# A single-level quantum dot as a heat engine at maximum power

## Premises and conventions

I consider a dot with one nondegenerate level of energy $\varepsilon$, which is either empty or holds one electron. It exchanges electrons with a hot and a cold lead, $\nu=h,c$. Each lead is in equilibrium at temperature $T_\nu$ and electrochemical potential $\mu_\nu$, with $T_h>T_c$. My premises are these:

1. Tunnelling is sequential and Markovian, and the level is treated as sharp, with weak coupling $\hbar(\Gamma_h+\Gamma_c)\ll k_BT_c$.
2. The tunnelling rate constants $\Gamma_h$ and $\Gamma_c$ are independent of the level position and of the bias.
3. Tunnelling is elastic, and no heat passes between the leads except with the electrons that cross the level.

I write

$$x_\nu=\frac{\varepsilon-\mu_\nu}{k_BT_\nu},\qquad f(x)=\frac{1}{e^x+1},\qquad w(x)=-f'(x)=\frac{1}{4\cosh^2(x/2)},$$

and $f_\nu=f(x_\nu)$. The temperature ratio is $\theta=T_c/T_h$ and the Carnot efficiency is $\eta_C=1-\theta$. The electron charge is $-q$, and the bias $V$ is defined by $qV=\mu_c-\mu_h$. The particle current $I$ counts electrons per unit time, positive from hot to cold. When I maximise the power, I vary $\varepsilon-\mu_h$ and $V$, or equivalently $x_h$ and $x_c$, at fixed temperatures and rate constants.

## Problem 1. The stationary current

*Find the stationary occupation of the level and the current through it.*

**Solution.** Lead $\nu$ fills the empty level at the rate $\Gamma_\nu f_\nu$ and empties the filled level at the rate $\Gamma_\nu(1-f_\nu)$. The ratio of these rates is $e^{-x_\nu}$, which is local detailed balance. The occupation probability $p$ obeys the master equation

$$\dot p=\sum_\nu\Gamma_\nu\left[f_\nu(1-p)-(1-f_\nu)p\right]=\sum_\nu\Gamma_\nu(f_\nu-p).$$

It therefore relaxes at the rate $\Gamma_h+\Gamma_c$ to

$$\bar p=\frac{\Gamma_hf_h+\Gamma_cf_c}{\Gamma_h+\Gamma_c}.$$

From here on I work in this stationary state. The net flow from the hot lead into the dot is $\Gamma_h(f_h-\bar p)$, and it equals the net flow $\Gamma_c(\bar p-f_c)$ into the cold lead. Inserting $\bar p$ gives

$$I=\Gamma\,[f(x_h)-f(x_c)],\qquad \Gamma=\frac{\Gamma_h\Gamma_c}{\Gamma_h+\Gamma_c}.\tag{1}$$

Since $f$ decreases strictly, $I$ has the sign of $x_c-x_h$.

## Problem 2. Heat, power and efficiency

*Find the heat currents, the power, the efficiency and the entropy production. For which $x_h$ and $x_c$ is the dot an engine?*

**Solution.** An electron leaving the hot lead removes the energy $\varepsilon$ and one particle, hence the heat $\varepsilon-\mu_h$. On entering the cold lead it deposits the heat $\varepsilon-\mu_c$. The heat currents out of the hot lead and into the cold lead are

$$J_h=k_BT_h\,x_hI,\qquad J_c=k_BT_c\,x_cI.$$

Both are proportional to the particle current; this is what I mean by tight coupling. Their difference is the power spent in lifting electrons from $\mu_h$ to $\mu_c$, which a load can collect:

$$P=qVI=\Gamma k_BT_h\,(x_h-\theta x_c)\,[f(x_h)-f(x_c)].\tag{2}$$

The current cancels from the efficiency:

$$\eta=\frac{P}{J_h}=1-(1-\eta_C)\,\frac{x_c}{x_h}.\tag{3}$$

The entropy of the dot is constant in the stationary state, so the entropy production is that of the leads:

$$\dot S=\frac{J_c}{T_c}-\frac{J_h}{T_h}=k_B(x_c-x_h)\,I\ge 0.$$

The inequality follows from the sign of $I$ found in Problem 1.

Positive power requires $x_h-\theta x_c$ and $x_c-x_h$ to have the same sign. Both are positive in the wedge

$$0<\theta x_c<x_h<x_c,$$

and both are negative in its mirror image under $(x_h,x_c)\to(-x_h,-x_c)$. Because $f(-x)=1-f(x)$, this reflection reverses $I$ and leaves $P$, $J_h$ and $\eta$ unchanged. I can thus restrict myself to the wedge, where the level lies above both electrochemical potentials.

On the edge $x_h=\theta x_c$ the bias and the efficiency vanish. Towards the edge $x_h=x_c$ the efficiency tends to $\eta_C$ and the current vanishes. The power is zero on both edges.

## Problem 3. Linear response

*Maximise the power to leading order in $\eta_C$.*

**Solution.** In terms of the bias, the force that drives the current is

$$x_c-x_h=\frac{q(V_s-V)}{k_BT_c},\qquad qV_s=\eta_C\,(\varepsilon-\mu_h).$$

Here $V_s$ is the stopping voltage at fixed $\varepsilon-\mu_h$, and equation (3) becomes $\eta=\eta_CV/V_s$.

For fixed $x=x_h$ and $0<V<V_s$, the force is of first order in $\eta_C$. Expanding equation (1) gives $I=\Gamma w(x)(x_c-x_h)+O(\eta_C^2)$, so that

$$P=\Gamma\,w(x)\,\frac{q^2V(V_s-V)}{k_BT_c}+O(\eta_C^3).$$

This parabola peaks at $V=V_s/2$. To leading order the efficiency there is $\eta_C/2$, whatever the value of $x$, and the power is $\tfrac14\Gamma k_BT_h\,\eta_C^2\,x^2w(x)$.

It remains to maximise $x^2w(x)$. Its logarithmic derivative is $2/x-\tanh(x/2)$, which falls strictly from $+\infty$ to $-1$ on $x>0$. It has one zero, $a_0$, given by

$$a_0=2\coth(a_0/2).\tag{4}$$

The root is $a_0$ = 2.3994. Using $\tanh(a_0/2)=2/a_0$, I get $a_0^2w(a_0)=(a_0^2-4)/4$. With a star marking values at maximum power,

$$P^*=\frac{a_0^2-4}{16}\,\Gamma k_BT_h\,\eta_C^2+O(\eta_C^3),\tag{5}$$

where the numerical prefactor is 0.110.

## Problem 4. The maximum at any temperature ratio

*Show that the power has one maximum in the wedge for every $0<\theta<1$, and reduce its location to one equation in one unknown.*

**Solution.** Inside the wedge,

$$0<\frac{P}{\Gamma k_BT_h}<\eta_C\,x_c\,f(\theta x_c),$$

and the upper bound tends to zero as $x_c\to\infty$. Since $P$ also vanishes on the edges, it attains its maximum at an interior stationary point.

I abbreviate $D=x_h-\theta x_c$ and $\Delta f=f_h-f_c$. Setting the derivatives of equation (2) with respect to $x_h$ and $x_c$ to zero gives

$$\Delta f=D\,w(x_h),\qquad \theta\,\Delta f=D\,w(x_c).\tag{6}$$

To exploit the symmetry between the leads I introduce

$$x_h=m-\delta,\qquad x_c=m+\delta,\qquad s=\tfrac12\ln\frac{T_h}{T_c},$$

so that $\sqrt\theta=e^{-s}$, and $m$, $\delta$ and $s$ are positive.

The ratio of the two conditions (6) is $w(x_c)=\theta\,w(x_h)$, that is,

$$\frac{\cosh(x_c/2)}{\cosh(x_h/2)}=e^{s}.$$

I subtract one from each side, divide by the same side plus one, and use the sum formulas for the hyperbolic cosine. The result is

$$\tanh\frac m2\,\tanh\frac\delta2=\tanh\frac s2.\tag{7}$$

For the second relation I use $f(x)=\tfrac12[1-\tanh(x/2)]$, which gives

$$\Delta f=\frac{\sinh\delta}{2\cosh(x_h/2)\cosh(x_c/2)}=\frac{\sinh\delta}{\cosh m+\cosh\delta}.$$

The first condition in (6) then reads

$$D=2\sinh\delta\;\frac{\cosh(x_h/2)}{\cosh(x_c/2)}=2e^{-s}\sinh\delta.\tag{8}$$

By its definition, $D=2e^{-s}(m\sinh s-\delta\cosh s)$. Equating the two expressions, I find

$$m=\frac{\delta\cosh s+\sinh\delta}{\sinh s}.\tag{9}$$

Equation (7), with $m$ taken from equation (9), is the single equation for $\delta$. As $\delta$ grows from zero to infinity, so does $m$, and the left side of (7) rises strictly from 0 to 1. The right side lies between these limits. There is therefore one positive root, and it must be the maximum.

Multiplying $D$ by $\Delta f$ gives the maximum power:

$$P^*=2\Gamma k_B\sqrt{T_hT_c}\;\frac{\sinh^2\delta}{\cosh m+\cosh\delta}.\tag{10}$$

## Problem 5. The efficiency at maximum power

*Express $\eta^*$ through $\delta$, and bound it from both sides.*

**Solution.** Equation (3) says $\eta=D/x_h$. From equation (9),

$$x_h=m-\delta=\frac{\delta\,e^{-s}+\sinh\delta}{\sinh s}.$$

I divide equation (8) by this and use $2e^{-s}\sinh s=1-\theta=\eta_C$:

$$\eta^*=\eta_C\,\frac{r}{r+\sqrt\theta},\qquad r=\frac{\sinh\delta}{\delta}.\tag{11}$$

The rate constants appear in none of equations (7), (9) and (11). Under my premises $\eta^*$ is thus a function of the temperature ratio alone.

The right side of (11) increases with $r$ and stays below $\eta_C$. At $r=1$ it equals $1-\sqrt\theta$, the Curzon–Ahlborn efficiency $\eta_{CA}$. Subtracting that value leaves

$$\eta^*-\eta_{CA}=\frac{\eta_C\sqrt\theta\,(r-1)}{(r+\sqrt\theta)(1+\sqrt\theta)}.\tag{12}$$

Since $\delta>0$ implies $r>1$, I conclude that

$$1-\sqrt{1-\eta_C}<\eta^*<\eta_C\qquad\text{for }0<\eta_C<1.$$

## Problem 6. Expansion in the Carnot efficiency

*Find the operating point to first order in $\eta_C$ and the efficiency to third order.*

**Solution.** I put $\delta=bs$. Equations (9) and (7) become

$$m=\frac{bs\cosh s+\sinh bs}{\sinh s},\qquad \tanh\frac m2\;\frac{\tanh(bs/2)}{\tanh(s/2)}=1.$$

Both expressions are even in $s$ and extend analytically to $s=0$, where they reduce to $m=2b$ and $b\tanh b=1$. This is equation (4) with $b=a_0/2$.

The derivative of $b\tanh b$ is positive at that root. By the implicit function theorem, the solution continues to an analytic, even function of $s$, and by Problem 4 this solution is the maximum. Hence

$$m=a_0+O(s^2),\qquad \delta=\tfrac12a_0s+O(s^3).$$

With $s=-\tfrac12\ln(1-\eta_C)=\tfrac12\eta_C+O(\eta_C^2)$, the operating point is

$$x_h=a_0\left(1-\frac{\eta_C}{4}\right)+O(\eta_C^2),\qquad x_c=a_0\left(1+\frac{\eta_C}{4}\right)+O(\eta_C^2).$$

Both reduced energies tend to $a_0$ as $\eta_C\to0$, in agreement with Problem 3.

For the efficiency I need

$$r-1=\frac{\delta^2}{6}+O(\delta^4)=\frac{a_0^2\eta_C^2}{96}+O(\eta_C^3).$$

The denominator of equation (12) tends to 4, so $\eta^*-\eta_{CA}=a_0^2\eta_C^3/384+O(\eta_C^4)$. The binomial series gives $\eta_{CA}=\eta_C/2+\eta_C^2/8+\eta_C^3/16+O(\eta_C^4)$. Adding the two, I obtain

$$\boxed{\;\eta^*=\frac{\eta_C}{2}+\frac{\eta_C^2}{8}+\left(\frac1{16}+\frac{a_0^2}{384}\right)\eta_C^3+O(\eta_C^4)\;}\tag{13}$$

The constant $a_0$ first enters at third order, where the coefficient is 0.0775.

## Problem 7. A silicon MOS dot between 4 K and 3 K

*A gate-defined dot under the oxide of a silicon MOS structure is coupled to leads at $T_h$ = 4 K and $T_c$ = 3 K. Model it by premises 1 to 3, assuming that its charging energy and its orbital, valley and spin splittings leave one nondegenerate level in play. Take the assumed rate constants $\Gamma_h$ = 2.0 × 10⁹ s⁻¹ and $\Gamma_c$ = 2.0 × 10⁹ s⁻¹. Find (a) the settings for maximum power, (b) the output, (c) the efficiency, and (d) the parallel heat leak that would halve this efficiency.*

**Solution.** All numbers below belong to this model dot. The rate constants give $\Gamma$ = 1.0 × 10⁹ s⁻¹. The ratio $\hbar(\Gamma_h+\Gamma_c)/k_BT_c$ is 0.010, consistent with premise 1. The temperatures give $\eta_C$ = 0.250 and $s$ = 0.1438.

**(a)** Solving equations (7) and (9), I find $\delta$ = 0.1724 and $m$ = 2.408. The reduced energies are $x_h$ = 2.235 and $x_c$ = 2.580, on either side of $a_0$.

The gate must therefore hold the level 0.770 meV above $\mu_h$, and the bias must be such that the level lies 0.667 meV above $\mu_c$. The difference corresponds to $V$ = 0.103 mV. The stopping voltage at this value of $\varepsilon-\mu_h$ is $V_s$ = 0.193 mV.

**(b)** The lead occupations at the level are $f_h$ = 0.0966 and $f_c$ = 0.0704. Equation (1) gives $I$ = 2.62 × 10⁷ s⁻¹, an electric current of magnitude $qI$ = 4.20 × 10⁻¹² A. The load that draws this current at the required bias has the resistance $V/(qI)$ = 2.46 × 10⁷ Ω.

Equation (10) gives $P^*$ = 4.34 × 10⁻¹⁶ W, above the leading-order value of 3.79 × 10⁻¹⁶ W from equation (5). The hot lead supplies $J_h$ = 3.23 × 10⁻¹⁵ W, and entropy is produced at the rate $\dot S$ = 1.25 × 10⁻¹⁶ W/K.

**(c)** With $r$ = 1.00496, I compare equation (11) with the truncated series and with the lower bound of Problem 5:

| Expression | Efficiency |
|---|---|
| Equation (13), first term | 0.1250 |
| Equation (13), two terms | 0.1328 |
| Equation (13), three terms | 0.1340 |
| Lower bound $\eta_{CA}$ | 0.1340 |
| Equation (11) | 0.1343 |

The two-term formula falls short of equation (11) by 1.1 percent of the latter. At maximum power the model dot reaches the fraction $\eta^*/\eta_C=V/V_s$ = 0.537 of the Carnot efficiency.

This fraction rises from $1/2$ towards 1 as the cold lead is cooled, and it stays a little above the Curzon–Ahlborn bound all the way. The plot shows equation (11), that bound and the truncations of equation (13), each divided by $\eta_C$, against $T_c$ at fixed $T_h$ = 4 K. The truncated series are still close at the model dot's $T_c$ = 3 K, but they fall well short when $T_c\ll T_h$.

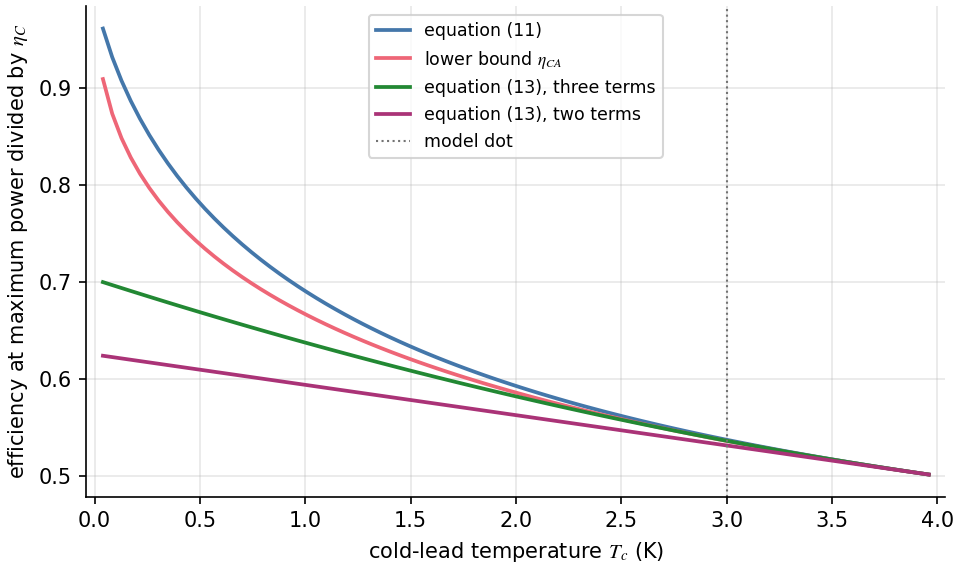

**(d)** I now relax premise 3 by adding a constant thermal conductance $K$ between the leads, with both temperatures held fixed. It leaves equation (2) unchanged, so the operating point and $P^*$ stay the same. The heat drawn from the hot lead grows by $K(T_h-T_c)$, and the efficiency becomes

$$\eta_K=\frac{P^*}{J_h+K(T_h-T_c)}.$$

This is half of $\eta^*$ when $K=J_h/(T_h-T_c)$. The model dot thus delivers 4.34 × 10⁻¹⁶ W at an efficiency of 13.4 percent without a leak, and it keeps more than half of that efficiency as long as $K$ is below 3.23 × 10⁻¹⁵ W/K.